\section{Pressure and biaxial strain as probes of the diffusing defect}

Let $D$ be the Si--Ge interdiffusion coefficient along the normal of a (001) film of Si$_{1-x}$Ge$_x$. Temperature $T$ and composition $x$ are held fixed. Stress $\sigma$ and strain $\epsilon$ are positive in tension, and pressure $p$ is positive in compression. The in-plane strain $\epsilon$ is measured from the stress-free lattice of the same alloy. Two coefficients, both taken at zero stress, describe the response of $D$:
\begin{equation}
V^*=-k_{\mathrm B}T\,\frac{\partial \ln D}{\partial p},\qquad
Q'=-k_{\mathrm B}T\,\frac{\partial \ln D}{\partial \epsilon}.
\label{eq:def}
\end{equation}
The first derivative is taken under hydrostatic pressure. The second is taken under equal biaxial strain with a traction-free top surface. The biaxial modulus $Y$ is defined by $\sigma=Y\epsilon$ in the second state.

Let one kind of defect carry the diffusion, with $s=+1$ for vacancies and $s=-1$ for self-interstitials, and let $\Omega$ be the mean volume per lattice site. If the defect strains the crystal isotropically, then
\begin{equation}
V^*+\frac{3}{2}\,\frac{Q'}{Y}=s\,\Omega .
\label{eq:main}
\end{equation}

Both derivations start from
\begin{equation}
D=D_0\exp\!\left(-\frac{G^*}{k_{\mathrm B}T}\right),
\label{eq:arr}
\end{equation}
where $G^*$ is the free energy needed to form the defect and bring it to the saddle point of its jump. The prefactor $D_0$ is taken as independent of stress. Equations (\ref{eq:def}) and (\ref{eq:arr}) then give $V^*=\partial G^*/\partial p$ and $Q'=\partial G^*/\partial\epsilon$.

\subsection{First derivation: work done by the boundary forces}

Take a rectangular block with edges $L_1,L_2,L_3$ along the cube axes, face 3 being the free (001) surface. Normal forces $f_i=\sigma_iA_i$ act on the faces, whose zero-stress areas are $A_i$. For a fixed set of atoms the potential $G=F-\sum_i f_iL_i$ obeys
\begin{equation}
dG=-S\,dT-\sum_{i=1}^{3}L_i\,df_i .
\end{equation}
Apply this to the perfect block and to the block of the same atoms with one defect held at the saddle point. The difference of the two potentials is $G^*$. With $\Delta L_i$ the difference in edge length,
\begin{equation}
\frac{\partial G^*}{\partial \sigma_i}=-A_i\,\Delta L_i\equiv -V_i .
\label{eq:work}
\end{equation}

The volumes $V_i$ have two parts. The first comes from the number of lattice sites. When a vacancy forms, an atom moves from the interior to the free surface. Its mean share in a new surface layer raises $L_3$ by $\Omega/A_3$ and leaves $L_1$ and $L_2$ unchanged. When an interstitial forms, an atom leaves the surface and $L_3$ falls by the same amount. This part is $s\Omega$ in $V_3$ and zero in $V_1$ and $V_2$.

The second part is the elastic distortion around the defect, including the further distortion at the saddle point. Call its total volume $U$. Isotropy divides it equally among the axes, so
\begin{equation}
V_1=V_2=\frac{U}{3},\qquad V_3=\frac{U}{3}+s\,\Omega .
\label{eq:vols}
\end{equation}

Under pressure $\sigma_1=\sigma_2=\sigma_3=-p$, and equation (\ref{eq:work}) gives
\begin{equation}
V^*=V_1+V_2+V_3=U+s\,\Omega .
\label{eq:v1}
\end{equation}
In the biaxial state $\sigma_1=\sigma_2=Y\epsilon$ and $\sigma_3=0$. The growth or loss of the surface layer then does no work, and
\begin{equation}
Q'=-Y\,(V_1+V_2)=-\frac{2}{3}\,Y\,U .
\label{eq:q1}
\end{equation}
Hence $\tfrac32Q'/Y=-U$. Adding this to equation (\ref{eq:v1}) cancels $U$ and leaves equation (\ref{eq:main}).

\subsection{Second derivation: defect energy at fixed strain}

Now fix the strain $\epsilon_{ij}$ of a crystal with a given number of lattice sites. Let $\Phi(\epsilon_{ij})$ be its free energy with one defect at the saddle point, minus its free energy without the defect. The two crystals differ by one atom, which is exchanged with the free surface at chemical potential $\mu$. The surface receives an atom for a vacancy and supplies one for an interstitial. Therefore
\begin{equation}
G^*=\Phi(\epsilon_{ij})+s\,\mu .
\label{eq:grand}
\end{equation}

\paragraph{The defect term.} The elastic dipole tensor is $P_{ij}=-\partial\Phi/\partial\epsilon_{ij}$ at zero strain. For an isotropic defect $P_{ij}=P\,\delta_{ij}$, and to first order
\begin{equation}
\Phi=\Phi_0-P\,(\epsilon_{11}+\epsilon_{22}+\epsilon_{33}).
\label{eq:dip}
\end{equation}
The strains follow from the elastic constants of the cubic host. Under pressure each normal strain is $-p/(3B)$, with bulk modulus $B=(C_{11}+2C_{12})/3$. In the film, $\sigma_{33}=C_{11}\epsilon_{33}+2C_{12}\epsilon=0$ gives $\epsilon_{33}=-2(C_{12}/C_{11})\epsilon$. The in-plane stress is then $\sigma=(C_{11}+C_{12})\epsilon+C_{12}\epsilon_{33}$, so that
\begin{equation}
Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}
=3B\left(1-\frac{C_{12}}{C_{11}}\right).
\label{eq:Y}
\end{equation}
The two forms agree because $(C_{11}+2C_{12})(C_{11}-C_{12})=C_{11}^2+C_{11}C_{12}-2C_{12}^2$.

\paragraph{The reservoir term.} An atom added to the surface brings the free energy per site of the strained crystal. It also pushes the surface outward against the normal pressure. Under hydrostatic pressure the strain energy per unit volume is $p^2/(2B)$ and the strained site volume is $\Omega(1-p/B)$, so
\begin{equation}
\mu=\mu_0+\Omega\,\frac{p^2}{2B}+p\,\Omega\left(1-\frac{p}{B}\right)
=\mu_0+p\,\Omega-\Omega\,\frac{p^2}{2B}.
\end{equation}
In the film the normal pressure is zero and the strain energy per unit volume is $\tfrac12(2\sigma\epsilon)=Y\epsilon^2$, so
\begin{equation}
\mu=\mu_0+\Omega\,Y\epsilon^2 .
\end{equation}
At zero stress the slopes are $\partial\mu/\partial p=\Omega$ and $\partial\mu/\partial\epsilon=0$.

\paragraph{The two coefficients.} Insert the strains and these slopes into equations (\ref{eq:grand}) and (\ref{eq:dip}):
\begin{align}
V^*&=\frac{P}{B}+s\,\Omega, \label{eq:v2}\\
Q'&=-2P\left(1-\frac{C_{12}}{C_{11}}\right)=-\frac{2}{3}\,\frac{P\,Y}{B}. \label{eq:q2}
\end{align}
The last step uses equation (\ref{eq:Y}). Thus $\tfrac32Q'/Y=-P/B$, and the sum with equation (\ref{eq:v2}) is again $s\Omega$. Comparison with equation (\ref{eq:v1}) identifies $U=P/B$.

\subsection{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The stress is uniform, and the coefficients are first derivatives at zero stress.
\item The defects are in equilibrium with the free surface, which is their source and sink. The exchanged atoms have the mean composition of the alloy, so that $\Omega$ is the mean site volume.
\item The jumps of Si and Ge share one stress-dependent factor $\exp(-G^*/k_{\mathrm B}T)$. The jump length, the correlation factor and the thermodynamic factor of interdiffusion are kept in the constant $D_0$.
\item The saddle point can be treated as a constrained equilibrium state.
\end{itemize}

The first route takes the in-plane forces as constant while the defect forms, and assigns the resulting $G^*$ to the film at the same stress. It assumes that the side faces exchange no atoms in the biaxial state and that the elastic distortion has equal components along the three axes. Elasticity enters through the ratio $Y=\sigma/\epsilon$ alone.

The second route holds the strain constant while the defect forms. It assumes a linear elastic cubic host, an isotropic dipole tensor, and a surface layer that shares the in-plane strain of the film.

The role of isotropy can be seen by relaxing it in the first route. Let the elastic distortion contribute $U_\parallel$ along each in-plane axis and $U_\perp$ along the normal. Then $V^*=2U_\parallel+U_\perp+s\Omega$ and $Q'=-2YU_\parallel$, which gives
\begin{equation}
V^*+\frac32\,\frac{Q'}{Y}=s\,\Omega+U_\perp-U_\parallel .
\end{equation}
Equation (\ref{eq:main}) therefore requires $U_\perp=U_\parallel$ for the sum of formation and migration distortions.

\subsection{A compressed SiGe film}

Consider a model film with $x=0.2$ at $850\,^\circ$C and in-plane strain $\epsilon=-0.008$. Let its interdiffusion coefficient be $2$ times that of the relaxed alloy at the same composition and temperature, as a stipulated reading. The lattice parameter is assumed to be $0.55$ nm. With eight sites in the cubic cell, $\Omega=20.8$ \AA$^3$.

The elastic constants are interpolated linearly in $x$ between compiled values for Si (Oses 2018) and Ge (R{\aa}sander 2015). They are assumed to hold at the film temperature. This gives $C_{11}=158$ GPa, $C_{12}=60.8$ GPa and, from equation (\ref{eq:Y}), $Y=172$ GPa.

Take $\ln D$ as linear in strain over this range. With $D(\epsilon)/D(0)=2$,
\begin{equation}
Q'=-\frac{k_{\mathrm B}T}{\epsilon}\ln\frac{D(\epsilon)}{D(0)}
=8.39\ \text{eV}.
\end{equation}
The elastic volume is $U=-\tfrac32Q'/Y=-11.7$ \AA$^3$ for either mechanism. The activation volume, however, depends on the mechanism through $V^*=U+s\Omega$. Taking $\ln D$ as linear in pressure up to $p=1$ GPa gives $D(p)/D(0)=\exp(-pV^*/k_{\mathrm B}T)$:

\begin{center}
\begin{tabular}{lccc}
\hline
Mechanism & $V^*$ (\AA$^3$) & $V^*/\Omega$ & $D(p)/D(0)$\\
\hline
Vacancy & $9.11$ & $0.438$ & $0.556$\\
Interstitial & $-32.5$ & $-1.56$ & $8.12$\\
\hline
\end{tabular}
\end{center}

In this model, pressure slows interdiffusion by vacancies and speeds it up by interstitials, although both mechanisms were fitted to the same strain response. The two activation volumes differ by $2\Omega$.

The lines for vacancies and interstitials fall with the same slope and stay $2\Omega$ apart in $V^*$ at every $Q'$. They show $V^*/\Omega$ from equation (\ref{eq:main}) against $Q'$, with $Y=172$ GPa and $\Omega=20.8$ \AA$^3$ held fixed. At the vertical line, which marks $Q'=8.39$ eV for the model film, $V^*$ is positive for vacancies and negative for interstitials.

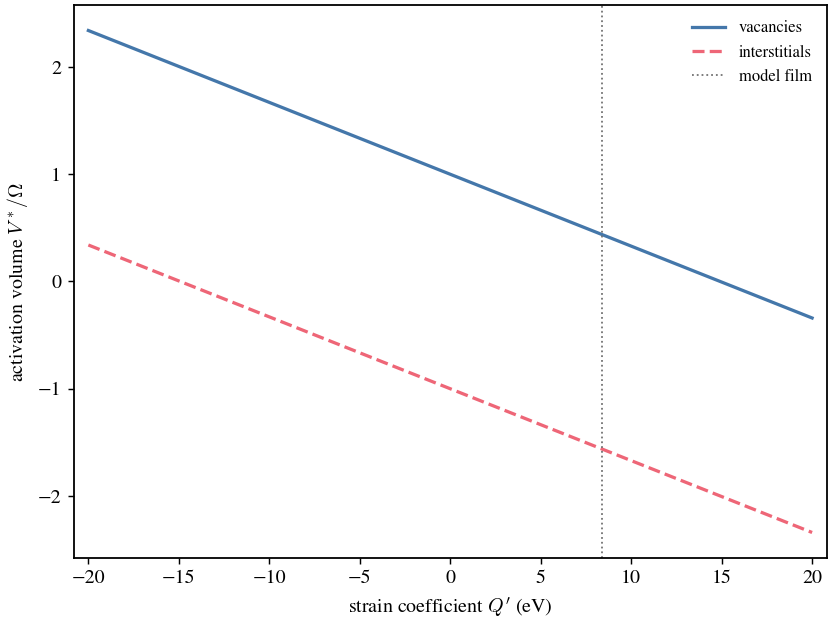

If both mechanisms act in parallel, $D=D_V+D_I$. Each logarithmic derivative of $D$ is then the average of the separate derivatives, weighted by $D_V/D$ and $D_I/D$ at zero stress. Applying equation (\ref{eq:main}) to each part gives
\begin{equation}
V^*+\frac32\,\frac{Q'}{Y}=\frac{D_V-D_I}{D_V+D_I}\,\Omega .
\end{equation}
Measured together, the pressure and strain coefficients thus determine the interstitial fraction at zero stress:
\begin{equation}
\frac{D_I}{D}=\frac12\left[1-\frac{1}{\Omega}\left(V^*+\frac32\,\frac{Q'}{Y}\right)\right].
\end{equation}